# Hydrolysis thermodynamics from HF pressures over FeF₂ and FeO

## Model and data

A steel wall carries FeF₂ and FeO, modelled as pure stoichiometric solids of unit activity in contact with ideal gases. The steel is taken as inert, and no other solid forms. The standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are taken as constant. Write $p_F$ for the HF pressure, $p_W$ for the water pressure and $p^\circ$ = 100 kPa for the standard pressure.

These rounded equilibrium readings were made for the exercise:

| Reading | Temperature (°C) | $p_W$ (Pa) | $p_F$ (Pa) |
|---|---|---|---|
| 1 | 600 | 10 | 240 |
| 2 | 600 | 400 | 1500 |
| 3 | 700 | 100 | 1900 |

The pressures have independent relative standard errors $s_F$ = 3 % and $s_W$ = 5 %. The absolute temperatures $T_a<T_b$ are taken as error-free. Find the coexistence line at $T_a$, $\Delta H^\circ$ and $\Delta S^\circ$, with their errors.

## The line

**Predict:** can the dependence of $p_F$ on $p_W$ reveal the cation valence $z$?

With the same valence in both solids,

$$\mathrm{MF}_z+\tfrac z2\,\mathrm{H_2O}\rightarrow\mathrm{MO}_{z/2}+z\,\mathrm{HF},$$

$$\Delta G=\Delta G^\circ+zRT\ln\frac{p_F}{p^\circ}-\frac z2RT\ln\frac{p_W}{p^\circ}=zRT\ln\frac{p_F}{C\sqrt{p_W}},$$

where $C(T)=\sqrt{p^\circ}\,e^{-\Delta G^\circ/zRT}$. Equilibrium, $\Delta G=0$, gives

$$p_F=C(T)\sqrt{p_W}.$$

Two HF form per H₂O, so the exponent carries no information on $z$. Below this line $\Delta G<0$ and the fluoride hydrolyses; above it the oxide is fluorinated.

## Inversion

**Predict:** which combination of pressures should agree between readings 1 and 2?

For iron, $z=2$, and $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ gives

$$y\equiv\ln\frac{p_F^2}{p_Wp^\circ}=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}.$$

The readings yield $y_1$ = -2.854, $y_2$ = -2.878 and $y_3$ = -1.019. With $L=\ln(p_{W2}/p_{W1})$, the exponent in a trial law $p_F\propto p_W^n$ is

$$n=\frac{\ln(p_{F2}/p_{F1})}{L}=\frac12+\frac{y_2-y_1}{2L}.$$

Setting $\bar y=(y_1+y_2)/2$ and solving the equations at the two temperatures gives

$$C(T_a)=\sqrt{p^\circ}\,e^{\bar y/2},\qquad \Delta H^\circ=\frac{R(y_3-\bar y)}{1/T_a-1/T_b},\qquad \Delta S^\circ=\frac{R(T_by_3-T_a\bar y)}{T_b-T_a}.$$

## Errors

**Predict:** which gauge contributes more to the error of $y$?

To first order, $\delta y=2\,\delta p_F/p_F-\delta p_W/p_W$. Independent variances add, so each $y_i$ has variance $\sigma^2=4s_F^2+s_W^2$, with $\sigma$ = 0.078. The HF gauge contributes more, because its error enters doubled.

The mean $\bar y$ has variance $\sigma^2/2$ and is independent of $y_3$. At $n=1/2$, to first order, $\delta n=(\delta y_2-\delta y_1)/(2L)$, where each $\delta y_i$ contains the errors of both gauges. Hence

$$\sigma_n=\frac{\sigma}{\sqrt2\,L},\qquad \frac{\sigma_C}{C}=\frac{\sigma}{2\sqrt2},$$

$$\sigma_H=\frac{R\sigma\sqrt{3/2}}{1/T_a-1/T_b},\qquad \sigma_S=\frac{R\sigma\sqrt{T_b^2+T_a^2/2}}{T_b-T_a}.$$

| Model parameter | Inferred value |
|---|---|
| $n$ | 0.497 ± 0.015 |
| $C(T_a)$ in $\mathrm{Pa}^{1/2}$ | 75.4 ± 2.1 |
| $\Delta H^\circ$ in kJ/mol | 130.5 ± 6.8 |
| $\Delta S^\circ$ in J/(mol K) | 125.6 ± 7.5 |

The exponent agrees with 1/2 within its error. The readings were generated from the assumed values 130 kJ/mol and 125 J/(mol K), and both are recovered within one standard error.

## Using the result

**Predict:** does the enthalpy error prevent deciding whether FeF₂ hydrolyses at 600 °C in a gas held at 100 Pa of water and 500 Pa of HF?

In $\Delta H^\circ-T_a\Delta S^\circ=-RT_a\bar y$, reading 3 cancels. The remaining error is $RT_a\sigma/\sqrt2$ = 0.4 kJ/mol, less than a tenth of $\sigma_H$. The line lies at (754 ± 21) Pa of HF, above the imposed pressure. Thus $\Delta G$ = (-6.0 ± 0.4) kJ/mol, and the model's fluoride hydrolyses and releases HF.

The coexistence lines $p_F=C(T)\sqrt{p_W}$ run parallel, with slope 1/2 on logarithmic axes, and heating from 600 °C to 700 °C raises the line and widens the region of hydrolysis below it. Readings 1 and 2 fix the lower line, and reading 3 alone fixes the upper one. The imposed gas, at 100 Pa of water and 500 Pa of HF, lies below both, so FeF₂ hydrolyses in it at either temperature.

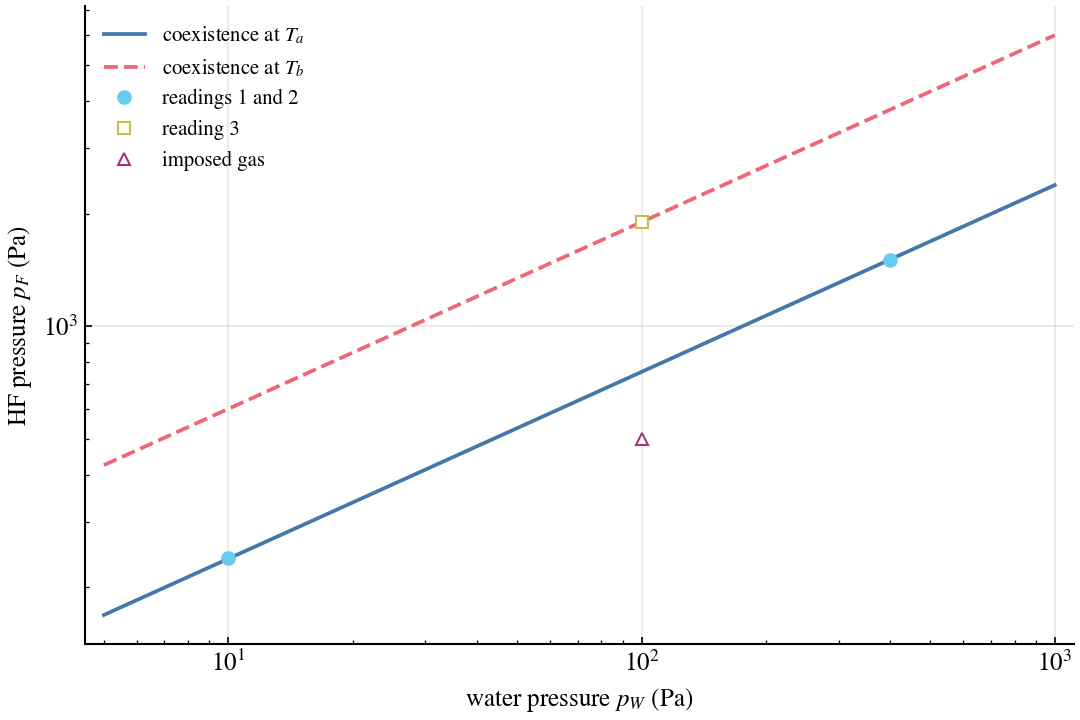

